# Can a crossing misfit dislocation stop a threading arm just above critical thickness?

**Question.** I have an InGaAs film on a GaAs wafer, slightly thicker than the critical thickness. A threading arm glides through the film and lays down a misfit dislocation at the interface. Another misfit dislocation already lies across its path. By my force balance the arm should keep moving, because the film is above critical thickness. Can the crossing line still stop it, and how much stress or thickness does the arm need to get past?

---

**Answer.** Yes, if it repels the arm. The crossing line then closes the lower part of the film, and the arm has to pass through the channel left above it. That channel must itself be taller than the critical thickness. The problems below derive this and then apply it to a model film.

**Conventions and premises**

- The interface is at $z=0$ and the free surface at $z=h$. The arm glides along $x$, in a slip plane inclined at angle $\alpha$ to the interface. An upright slip plane has $\sin\alpha=1$.
- $\tau>0$ is the uniform resolved shear stress that drives the arm forward, and $b$ is the length of the Burgers vector.
- Film and wafer are one isotropic elastic solid with shear modulus $\mu$ and Poisson ratio $\nu$, where $0\le\nu\le 1/2$.
- The line tension $T$ is constant. It is both the energy per unit length and the pulling force along the line.
- The crossing line is a straight edge dislocation with the same $b$. It is fixed at $z=0$, perpendicular to $x$. Its stress is that in an unbounded solid, so image stresses from the free surface are left out.
- Lattice friction and reactions between the two lines are left out.

## Problem 1: How strongly can the crossing line oppose the arm?

Find an upper bound on the resolved shear stress that the crossing line exerts at height $z$, whatever the slip plane and slip direction of the arm.

**Solution.** Use polar coordinates $(r,\theta)$ around the crossing line, with $\theta$ measured from its Burgers vector. Volterra's solution for an edge dislocation is

$$\sigma_{rr}=\sigma_{\theta\theta}=-\frac{A\sin\theta}{r},\qquad \sigma_{r\theta}=\frac{A\cos\theta}{r},\qquad A=\frac{\mu b}{2\pi(1-\nu)} .$$

The normal stress along the line is $\nu(\sigma_{rr}+\sigma_{\theta\theta})=-2\nu A\sin\theta/r$. The three principal stresses are therefore

$$\frac{A}{r}(-\sin\theta+\cos\theta),\qquad \frac{A}{r}(-\sin\theta-\cos\theta),\qquad -\frac{2\nu A}{r}\sin\theta .$$

The largest resolved shear stress at a point is half the largest difference between principal stresses. The first two give

$$\frac{A}{r}|\cos\theta|\le\frac{A}{r}.$$

Either of them paired with the third gives

$$\frac{A}{2r}\left|\pm\cos\theta-(1-2\nu)\sin\theta\right|\le\frac{A}{2r}\sqrt{1+(1-2\nu)^2}\le\frac{A}{\sqrt2\,r}.$$

So no slip system feels more than $A/r$. A point of the arm at height $z$ is at a distance $r\ge z$ from the crossing line, hence

$$\boxed{\;|\tau_{\text{cross}}|\le\frac{A}{z}=\frac{\mu b}{2\pi(1-\nu)\,z}\;}$$

From here on the model assumes an opposing stress equal to this upper bound. Problem 7 treats weaker barriers.

## Problem 2: Up to what height is the path closed?

**Solution.** The net forward stress at height $z$ is $\tau-A/z$. It is negative close to the interface and positive high in the film. It vanishes at

$$\boxed{\;z_0=\frac{A}{\tau}=\frac{\mu b}{2\pi(1-\nu)\,\tau}\;}$$

Below $z_0$ the crossing line pushes back harder than the film stress pushes forward. A larger driving stress lowers $z_0$ in inverse proportion.

## Problem 3: When does the arm move with nothing in its way?

**Solution.** Let the arm advance by $dx$. Measured up the slip plane, it spans a length $h/\sin\alpha$, so it sweeps the area $h\,dx/\sin\alpha$. The film stress does the work $\tau b h\,dx/\sin\alpha$. The misfit dislocation behind the arm grows by $dx$, which costs $T\,dx$. The arm advances if

$$\frac{\tau b h}{\sin\alpha}>T,\qquad\text{that is}\qquad h>h_c=\frac{T\sin\alpha}{\tau b}.$$

This $h_c$ is the critical thickness in the constant-tension model. It is the force balance in the question, and it contains no obstacle.

## Problem 4: When does the arm pass through the channel?

Treat $z_0$ as a hard floor: the arm is held below it and feels the full stress $\tau$ above it. Find the stress needed for passage.

**Solution.** Consider the part of the arm between $z_0$ and the surface. Whatever its shape, the forward component of the force on it is $\tau b$ times its extent up the slip plane:

$$F=\frac{\tau b\,(h-z_0)}{\sin\alpha}.$$

The free surface exerts no force along $x$. The sole restraint is the line tension at the lower end, where the held part pulls back. Its backward component is largest when the line there runs parallel to $x$, and it then equals $T$. No balance is possible once $F>T$, so passage requires

$$\tau b\,(h-z_0)>T\sin\alpha .$$

Insert $z_0=A/\tau$. The product $\tau b z_0$ is $Ab$, which no longer contains $\tau$:

$$\tau b h-\frac{\mu b^2}{2\pi(1-\nu)}>T\sin\alpha .$$

Dividing by $bh$ gives the blocking criterion:

$$\boxed{\;\tau>\frac1h\left[\frac{T\sin\alpha}{b}+\frac{\mu b}{2\pi(1-\nu)}\right]\;}$$

For an upright slip plane the first term in the bracket is $T/b$.

At a fixed stress, the same condition reads

$$h>h_p=h_c+z_0 .$$

The open channel $h-z_0$ must be taller than $h_c$. Films with $h_c<h\le h_c+z_0$ are thick enough for the arm to glide, yet too thin for it to pass the crossing line.

## Problem 5: What does the repulsion above the floor change?

The hard floor ignores the opposing stress $A/z$ for $z>z_0$. Restore it.

**Solution.** The forward force on the upper part is now the integral of the net stress. With $s=h/z_0$,

$$F=\frac{b}{\sin\alpha}\int_{z_0}^{h}\left(\tau-\frac Az\right)dz=\frac{Ab}{\sin\alpha}\,(s-1-\ln s).$$

Passage requires $F>T$, or

$$\boxed{\;s-1-\ln s>k,\qquad k=\frac{T\sin\alpha}{Ab}=\frac{h_c}{z_0}\;}$$

The left side is zero at $s=1$ and has the slope $1-1/s>0$ beyond it. It grows without limit, so there is one threshold $s_r$, and the corresponding thickness is $h_r=s_rz_0$.

Two trial values enclose it.

- At the hard-floor threshold, $s=1+k$, the left side is $k-\ln(1+k)<k$. The arm is still held, so $h_r>h_p$.
- At twice that value, $s=2(1+k)$, the left side exceeds $k$ by $(1+k)-\ln(1+k)-\ln2$. Since $u-\ln u\ge1$ for every $u>0$, this excess is at least $1-\ln2>0$. The arm passes, so $h_r<2h_p$.

Together,

$$h_p<h_r<2h_p .$$

For the opposing stress $A/z$, the criterion of Problem 4 is thus necessary for passage, and the criterion of this problem replaces it as the threshold.

## Problem 6: What is the driving stress in a (001) film?

A film on a (001) wafer carries a misfit strain of magnitude $\varepsilon$, equal in both in-plane directions. The arm slips on (111) along $[10\bar1]$. Find $\tau$, $\sin\alpha$, $h_c$ and $z_0$.

**Solution.** The surface is free of normal stress. Hooke's law for equal in-plane stresses $\sigma$ reads $\varepsilon=(1-\nu)\sigma/E$ with $E=2\mu(1+\nu)$, so

$$\sigma=\frac{2\mu(1+\nu)}{1-\nu}\,\varepsilon .$$

In the cube axes, the unit normal of the slip plane is $(1,1,1)/\sqrt3$ and the unit slip direction is $(1,0,-1)/\sqrt2$. With the stress tensor $\mathrm{diag}(\sigma,\sigma,0)$ the resolved shear stress is

$$\tau=\frac{\sigma}{\sqrt6}=\frac{2\mu(1+\nu)\,\varepsilon}{\sqrt6\,(1-\nu)} .$$

The slip-plane normal makes the angle $\alpha$ with the film normal, so $\cos\alpha=1/\sqrt3$ and $\sin\alpha=\sqrt{2/3}$.

Write the line tension as $T=c\,\mu b^2$ with a pure number $c$. The modulus then cancels from both lengths:

$$h_c=\frac{c\,b\,(1-\nu)}{(1+\nu)\,\varepsilon},\qquad z_0=\frac{\sqrt6\,b}{4\pi(1+\nu)\,\varepsilon}.$$

Both vary as $1/\varepsilon$. A change of misfit therefore rescales the whole blocked range and leaves the ratio $h_p/h_c$ unchanged.

## Problem 7: How weak must a barrier be for the arm to pass just above $h_c$?

Suppose the crossing line opposes the arm with $gA/z$, where $0<g\le1$. Use the hard-floor model.

**Solution.** The floor moves down to $gz_0$, and the passage condition becomes $h-gz_0>h_c$. Hence

$$\boxed{\;g<\frac{h-h_c}{z_0}\;}$$

As $h$ approaches $h_c$ from above, the right side goes to zero. For any fixed repulsion $g>0$ there is therefore a range of thickness above $h_c$ in which the arm is stopped. Weakening the barrier narrows the range to $gz_0$ without removing it.

## Problem 8: The InGaAs-on-GaAs case

Apply the results to a model of a strained III–V film on a (001) wafer. Its assumed parameters are $\mu=$ 30 GPa, $\nu=$ 0.3, $b=$ 0.4 nm, $c=$ 0.5 and a misfit strain of 1 %. The film is 1.2 times as thick as its critical thickness. Does the arm pass?

**Solution.** The driving stress from Problem 6 is $\tau=$ 0.455 GPa, and the line tension is $T=$ 2.40 × 10⁻⁹ N. The lengths are:

| Quantity | Value (nm) |
|---|---|
| critical thickness $h_c$ | 10.8 |
| film thickness $h$ | 12.9 |
| height of the closed region $z_0$ | 6.00 |
| open channel $h-z_0$ | 6.93 |
| passage thickness, hard floor, $h_p=h_c+z_0$ | 16.8 |
| passage thickness with the repulsion above the floor, $h_r$ | 25.4 |

The film is thicker than $h_c$, so the arm glides until it meets the crossing line. There the open channel is shorter than $h_c$, and the arm stops.

In the hard-floor model, the forward force on the upper part is 0.643 of the line tension that restrains it. With the repulsion above the floor included, the fraction drops to 0.216. Both models give the same answer: **the arm is blocked**.

How thick must the film be before the arm can get past the crossing line? The plot shows the forward force in units of $T$ against $h$, for the whole arm without a crossing line and for the part above $z_0$ with one, at a fixed misfit strain of 1 % and the other parameters of the model film. The force reaches the threshold at $h_c=$ 10.8 nm with nothing in the way, at $h_p=$ 16.8 nm with the hard floor, and only at $h_r=$ 25.4 nm with the repulsion above the floor, so the model film lies above the first threshold and below the other two.

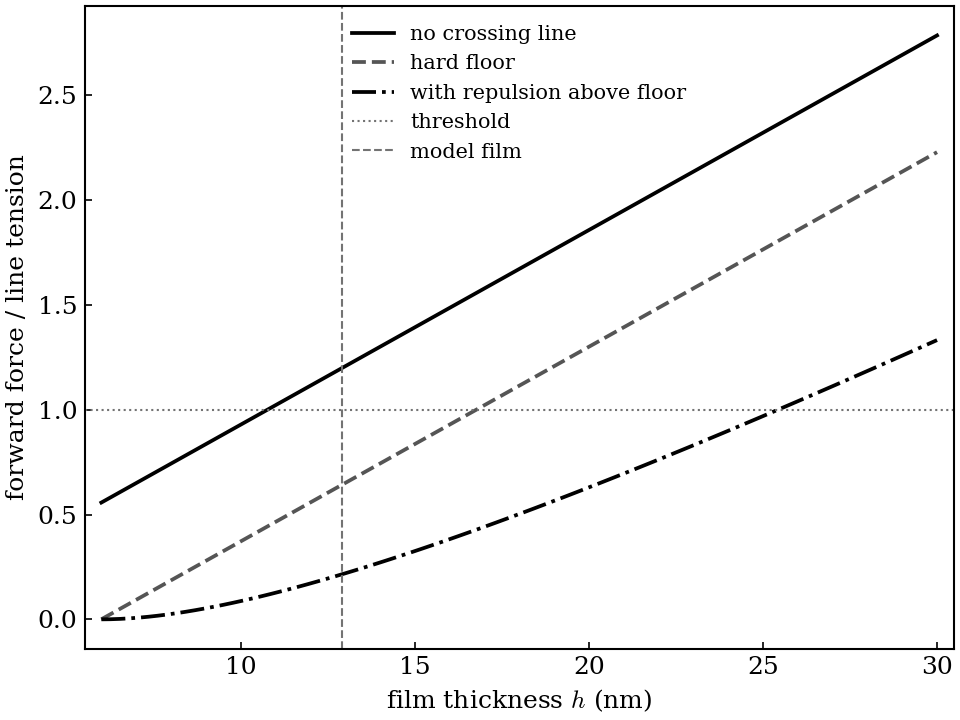

There are two ways to free it in the hard-floor model:

- **More stress at the same thickness.** The criterion of Problem 4 asks for more than 0.590 GPa. Since $\tau\propto\varepsilon$, this corresponds to a misfit strain above 1.30 %.
- **More thickness at the same misfit.** The film must grow beyond $h_p$, which is 1.56 times $h_c$. With the remaining repulsion included, it must grow beyond $h_r$, which is 2.36 times $h_c$.

In the hard-floor model of Problem 7, a crossing line lets the arm through at the present thickness if its strength is below $g=$ 0.359.

These numbers belong to the model film with its assumed parameters. Your force balance gives the condition for the arm to start moving. To get past the crossing line, the arm must satisfy the same balance again in the channel above $z_0$.